# Cooling should raise the gain peaks almost in place

These curves are calculated for two parallel subbands 150 meV apart, held at equal populations, with gain only from transitions assisted by elastic scattering. The samples differ in one unlabelled parameter: the scattering half width $\gamma$. Find each positive peak in (b), then look straight up to the matching curve's dot in (a). The detunings nearly agree, so the gain curve alone reveals $\gamma$.

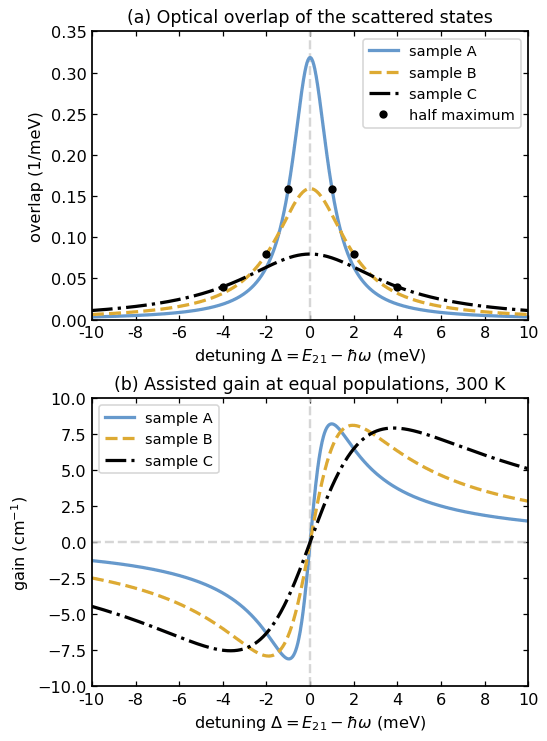

**Prediction: electrons at 150 K, with all else fixed.** Panel (a) stays as drawn. In (b), the thermal factor $1-e^{-|\Delta|/kT}$ becomes $1-e^{-2|\Delta|/kT}$, which multiplies every point by

$$1+e^{-|\Delta|/kT},\qquad kT=25.85\ \text{meV (300 K)}.$$

The multiplier is almost 2 near the centre but only 1.68 at the panel's edges. The extrema should therefore nearly double while moving inward by less than 0.3 meV, and their positions should still give $\gamma$.

The uneven growth also identifies the cause: a higher electron density would scale the whole curve uniformly, whereas a larger $\gamma$ would mainly move the peaks outward, as from A to C.

Sample C's predicted height is the least secure: the model neglects distortion at the subband edge, which matters more as $\gamma/kT$ grows.